\section*{Question}

I am modelling a fused silica surface eroded by a uniform beam of 500 eV Ar$^+$ ions at oblique incidence. I use the Bradley--Harper model and give the deposited energy a spherical Gaussian shape: the same width $\sigma$ along the beam and across it, centred a distance $a$ below the point of impact, measured along the beam.

The model produces ripples whose wavevector lies either along the projection of the beam on the surface or across it. At which angle of incidence does it switch, and does it have to switch at all? I would like to see where the answer comes from, including the signs, because the curvature coefficients are easy to get wrong.

\section*{Answer}

Measure the angle of incidence $\theta$ from the mean surface normal. The wavevector lies along the projected beam when
\[
0<\theta<\theta_c,\qquad \cos\theta_c=\frac{\sqrt2\,\sigma}{a},
\]
and across it when $\theta_c<\theta<\pi/2$. This switch requires $a>\sqrt2\,\sigma$. If $a\le\sqrt2\,\sigma$, the wavevector lies across the projected beam at every oblique angle. The derivation computes the erosion rate of a slightly uneven surface, reads off one curvature coefficient for each direction, and compares the two.

\subsection*{1. Premises and conventions}

Let $z$ point out of the solid along the mean surface normal, and let $+x$ be the direction in which the ions travel when their motion is projected on the surface. With $s=\sin\theta$ and $c=\cos\theta$, the unit vector of ion motion is
\begin{equation}
\mathbf d=(s,\,0,\,-c),\qquad 0\le\theta<\pi/2 .
\end{equation}
The premises are these.

\begin{enumerate}
\item The beam is uniform and parallel. $J$ ions per unit time cross a unit area perpendicular to $\mathbf d$.
\item An ion of energy $\epsilon$ that enters at $\mathbf r'$ deposits at $\mathbf r$ the energy per unit volume
\begin{equation}
\frac{\epsilon}{(2\pi)^{3/2}\sigma^3}
\exp\!\left[-\frac{|\mathbf r-\mathbf r'-a\mathbf d|^2}{2\sigma^2}\right].
\end{equation}
The lengths $a$ and $\sigma$ do not depend on $\theta$.
\item The surface recedes along its normal at the speed $v_n=\Lambda\times$ (power deposited per unit volume at that surface point), with a constant $\Lambda>0$.
\item The surface is $z=h_0(t)+\eta(x,y,t)$. Terms of first order in $\eta$ are kept. The slopes are small enough that every surface element is lit by the beam.
\item The surface varies slowly over the lengths $a$ and $\sigma$, so the erosion rate is kept through second derivatives of $\eta$.
\item Smoothing is isotropic and adds $-B\nabla^4\eta$ to $\partial_t\eta$, with $B>0$. Redeposition and other transport are left out of the model.
\end{enumerate}

The ripple direction is defined as the direction of the wavevector that grows fastest in the resulting linear equation.

\subsection*{2. The erosion integral}

Choose a surface point $P$ above $(x,y)$. An ion that contributes to the energy at $P$ enters at a surface point displaced from $P$ by $(X,Y,H)$, where
\begin{equation}
H=\eta(x+X,y+Y)-\eta(x,y).
\end{equation}
The centre of its energy deposit is displaced from $P$ by
\begin{equation}
(X+as,\;Y,\;H-ac).
\end{equation}

The number of ions entering per unit time depends on the local slope. Write $\eta_x'$ and $\eta_y'$ for the derivatives of $\eta$ at $(x+X,y+Y)$. The outward vector area of the surface element above $dX\,dY$ is $(-\eta_x',-\eta_y',1)\,dX\,dY$. Its scalar product with $-\mathbf d$, multiplied by $J$, gives the arrival rate
\begin{equation}
J\,(c+s\,\eta_x')\,dX\,dY .
\end{equation}
A slope that rises in the direction of travel faces the beam and receives more ions, which agrees with the plus sign.

Adding the contributions of all ions gives
\begin{equation}
v_n=\frac{\Lambda\epsilon J}{(2\pi)^{3/2}\sigma^3}
\iint (c+s\eta_x')
\exp\!\left[-\frac{(X+as)^2+Y^2+(H-ac)^2}{2\sigma^2}\right]dX\,dY .
\end{equation}

\subsection*{3. First order in the surface height}

Expanding the square $(H-ac)^2=a^2c^2-2acH+H^2$ and keeping first order in $H$, we have
\begin{equation}
e^{-(H-ac)^2/2\sigma^2}
=e^{-a^2c^2/2\sigma^2}\left(1+\frac{ac}{\sigma^2}H\right).
\end{equation}
The remaining Gaussian in $X$ and $Y$ defines a normalised average,
\begin{equation}
\langle f\rangle=\frac{1}{2\pi\sigma^2}\iint f\,
\exp\!\left[-\frac{(X+as)^2+Y^2}{2\sigma^2}\right]dX\,dY .
\end{equation}
The product $H\eta_x'$ is of second order and drops out. Therefore
\begin{equation}
v_n=F\left[c+\frac{ac^2}{\sigma^2}\langle H\rangle
+s\langle\eta_x'\rangle\right],\qquad
F=\frac{\Lambda\epsilon J}{\sqrt{2\pi}\,\sigma}\,
e^{-a^2c^2/2\sigma^2}>0 .
\end{equation}

There are two first-order effects. The average $\langle H\rangle$ describes the changed distance between $P$ and the energy deposits. The average $\langle\eta_x'\rangle$ describes the changed number of ions arriving on the surrounding slopes.

\subsection*{4. Expansion in slopes and curvatures}

Through second derivatives,
\begin{align}
H&=X\eta_x+Y\eta_y+\tfrac12X^2\eta_{xx}+XY\eta_{xy}
+\tfrac12Y^2\eta_{yy},\\
\eta_x'&=\eta_x+X\eta_{xx}+Y\eta_{xy},
\end{align}
where the derivatives on the right are taken at $(x,y)$.

The average has independent Gaussian distributions in $X$ and $Y$. The first has mean $-as$, the second has mean zero, and both have variance $\sigma^2$. Hence
\begin{equation}
\langle X\rangle=-as,\quad
\langle X^2\rangle=\sigma^2+a^2s^2,\quad
\langle Y\rangle=\langle XY\rangle=0,\quad
\langle Y^2\rangle=\sigma^2 .
\end{equation}
The negative mean of $X$ says that the ions that matter most at $P$ enter upstream of it. Substitution gives
\begin{align}
\langle H\rangle&=-as\,\eta_x+\tfrac12(\sigma^2+a^2s^2)\eta_{xx}
+\tfrac12\sigma^2\eta_{yy},\\
\langle\eta_x'\rangle&=\eta_x-as\,\eta_{xx}.
\end{align}
The mixed derivative $\eta_{xy}$ has disappeared because its coefficients are proportional to $\langle XY\rangle$ and $\langle Y\rangle$.

Inserting these averages into $v_n$ and collecting terms,
\begin{equation}
v_n=F\left[c+D\,\eta_x+\Gamma_x\eta_{xx}+\Gamma_y\eta_{yy}\right],
\end{equation}
with
\begin{align}
D&=s\left(1-\frac{a^2c^2}{\sigma^2}\right),\\
\Gamma_x&=\frac{ac^2}{2}\left(1+\frac{a^2s^2}{\sigma^2}\right)-as^2,\\
\Gamma_y&=\frac{ac^2}{2}.
\end{align}

The slope coefficient $D$ can be checked independently. A flat surface erodes at a speed proportional to $u\,e^{-a^2u^2/2\sigma^2}$, where $u$ is the cosine of its own angle of incidence. Tilting it by a small slope $\eta_x$ changes $u$ from $c$ to $c+s\eta_x$. The derivative of the speed with respect to $u$ at $u=c$ is proportional to $(1-a^2c^2/\sigma^2)e^{-a^2c^2/2\sigma^2}$, and multiplication by $s\eta_x$ reproduces $FD\eta_x$.

\subsection*{5. Growth rate of a ripple}

The height changes at the rate $-v_n\sqrt{1+|\nabla\eta|^2}$. The square root differs from 1 at second order in $\eta$, so to first order the height changes at the rate $-v_n$. The uniform part $-Fc$ belongs to $h_0$. Adding the smoothing term gives
\begin{equation}
\partial_t\eta=-F\left(D\eta_x+\Gamma_x\eta_{xx}
+\Gamma_y\eta_{yy}\right)-B\nabla^4\eta .
\end{equation}

Insert the mode $\eta\propto e^{i(k_xx+k_yy)+\omega t}$. Each $x$ derivative becomes a factor $ik_x$ and each $y$ derivative a factor $ik_y$, so
\begin{equation}
\omega=-iFDk_x+F(\Gamma_xk_x^2+\Gamma_yk_y^2)-B(k_x^2+k_y^2)^2 .
\end{equation}
The slope term is imaginary. It moves the ripple along $x$ without changing its amplitude. The growth rate is the real part $r=\mathrm{Re}\,\omega$. For a wavevector of length $k$ along $x$ or $y$, with $\Gamma$ the coefficient of that direction, $r=F\Gamma k^2-Bk^4$. A positive $\Gamma$ therefore makes ripples with $k^2<F\Gamma/B$ grow: a trough, where the second derivative is positive, then erodes faster than a crest, and smoothing is too weak to undo this.

\subsection*{6. Which direction grows fastest?}

Put $k_x=k\cos\varphi$ and $k_y=k\sin\varphi$. Then
\begin{equation}
r=F\,G(\varphi)\,k^2-Bk^4,\qquad
G(\varphi)=\Gamma_y+(\Gamma_x-\Gamma_y)\cos^2\varphi .
\end{equation}
Directions with $G\le0$ have $r<0$ for every $k>0$. In a direction with $G>0$, setting $\partial r/\partial k=0$ gives
\begin{equation}
k^2=\frac{FG}{2B},\qquad r_{\max}=\frac{F^2G^2}{4B}.
\end{equation}
This stationary value is the maximum, since $r=r_{\max}-B\,[k^2-FG/(2B)]^2$. The peak rate increases with $G$ when $G>0$, so the fastest ripple has the direction of largest $G$.

Since $\cos^2\varphi$ runs from 0 to 1, $G$ runs between $\Gamma_y$ and $\Gamma_x$. The larger of these two numbers is positive because $\Gamma_y=ac^2/2>0$ for $\theta<\pi/2$. Thus the wavevector lies along $x$ if $\Gamma_x>\Gamma_y$ and along $y$ if $\Gamma_x<\Gamma_y$. The constants $F$ and $B$ affect the wavelength and the growth rate, but they do not enter this comparison.

\subsection*{7. The rotation angle}

The common term $ac^2/2$ cancels in the difference:
\begin{equation}
\Gamma_x-\Gamma_y
=\frac{a^3s^2c^2}{2\sigma^2}-as^2
=as^2\left(\frac{a^2\cos^2\theta}{2\sigma^2}-1\right).
\end{equation}
The positive term comes from the upstream shift of the entry points that matter most at $P$, which raises $\langle X^2\rangle$ above $\langle Y^2\rangle$ by $a^2s^2$. The negative term comes from the number of arriving ions: upstream of a trough's lowest point the surface slopes away from the beam and collects fewer of them. The factor 2 in the denominator comes from the quadratic term of the Taylor expansion, and it is the source of the $\sqrt2$ in the result.

At oblique incidence $as^2>0$, so the bracket decides the sign:
\begin{equation}
\Gamma_x>\Gamma_y
\quad\Longleftrightarrow\quad
\cos\theta>\frac{\sqrt2\,\sigma}{a}.
\end{equation}
Three cases follow.

\begin{itemize}
\item If $a>\sqrt2\,\sigma$, then $\theta_c=\arccos(\sqrt2\,\sigma/a)$ lies between $0$ and $\pi/2$. Since the cosine decreases on this interval, the wavevector lies along the projected beam for $0<\theta<\theta_c$ and across it for $\theta_c<\theta<\pi/2$.
\item If $a\le\sqrt2\,\sigma$, then $\sqrt2\,\sigma/a\ge1>\cos\theta$ at every oblique angle. The wavevector lies across the projected beam throughout.
\item At $\theta=0$, and at $\theta=\theta_c$ when that angle exists, $\Gamma_x=\Gamma_y$. The linear equation then gives all directions the same growth rate.
\end{itemize}

A wavevector across the projected beam means ridges parallel to it, and a wavevector along the projected beam means ridges perpendicular to it.

\subsection*{8. Numbers for your beam}

For 500 eV Ar$^+$ on fused silica, take a model deposit with the assumed depth $a=1.8$ nm and the assumed width $\sigma=0.8$ nm. The angle found below belongs to this model deposit. The ion energy also enters $F$ as the factor $\epsilon$, which cancels in the comparison of directions.

Here $\sqrt2\,\sigma=1.13$ nm is smaller than $a$, so the ripples rotate, at
\begin{equation}
\theta_c=\arccos\!\left(\frac{\sqrt2\,\sigma}{a}\right)
=51.1^\circ .
\end{equation}
One angle on each side shows the change:

\begin{center}
\begin{tabular}{cccc}
$\theta$ & $\Gamma_x$ (nm) & $\Gamma_y$ (nm) & wavevector\\ \hline
$40^\circ$ & $0.889$ & $0.528$ & along the projected beam\\
$60^\circ$ & $-0.271$ & $0.225$ & across the projected beam
\end{tabular}
\end{center}

At $40^\circ$ both coefficients are positive, and the peak growth rate along $x$ exceeds that along $y$ by the factor $(\Gamma_x/\Gamma_y)^2=2.83$. At $60^\circ$ the coefficient $\Gamma_x$ is negative, so ripples with their wavevector along the projected beam decay, while long ripples with their wavevector across it grow.

The curvature coefficients $\Gamma_x$ and $\Gamma_y$ are plotted against the angle of incidence, with $a=1.8$ nm and $\sigma=0.8$ nm held fixed. They start from the same value at normal incidence and cross at $\theta_c=51.1^\circ$, with $\Gamma_x$ the larger below this angle and $\Gamma_y$ the larger above it. At the crossing both are still positive; $\Gamma_x$ changes sign only at a somewhat larger angle, so the ripples rotate before those along the projected beam stop growing.

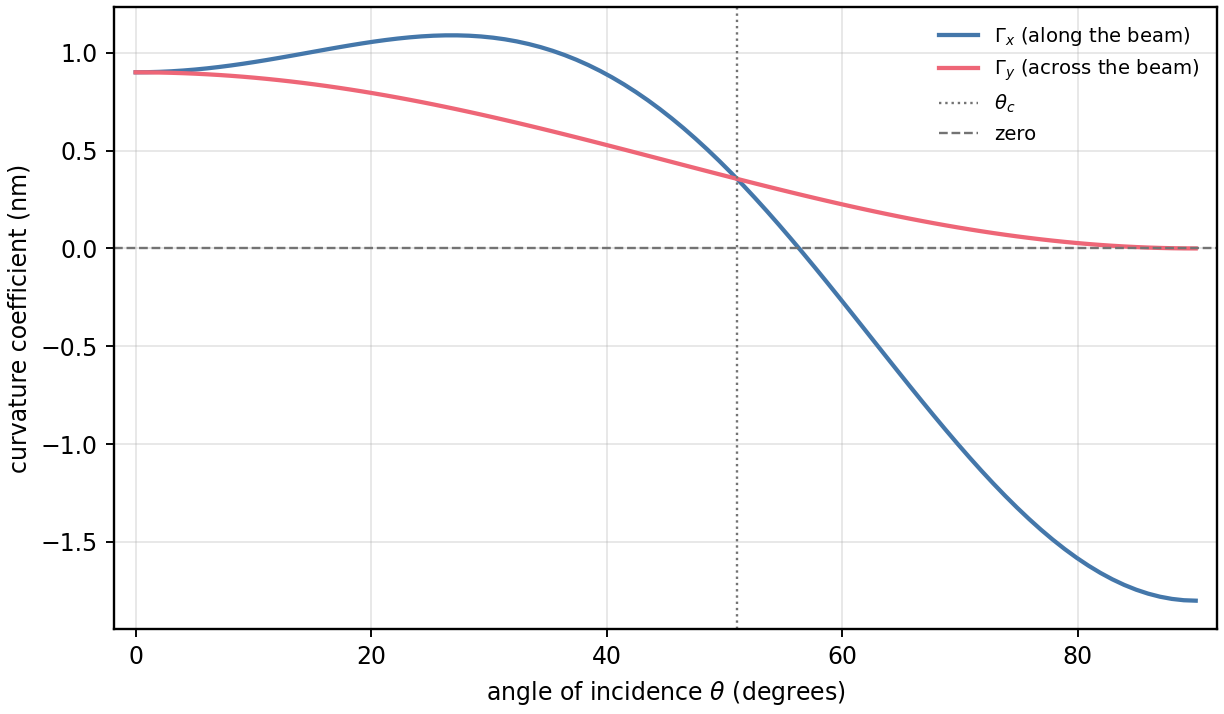

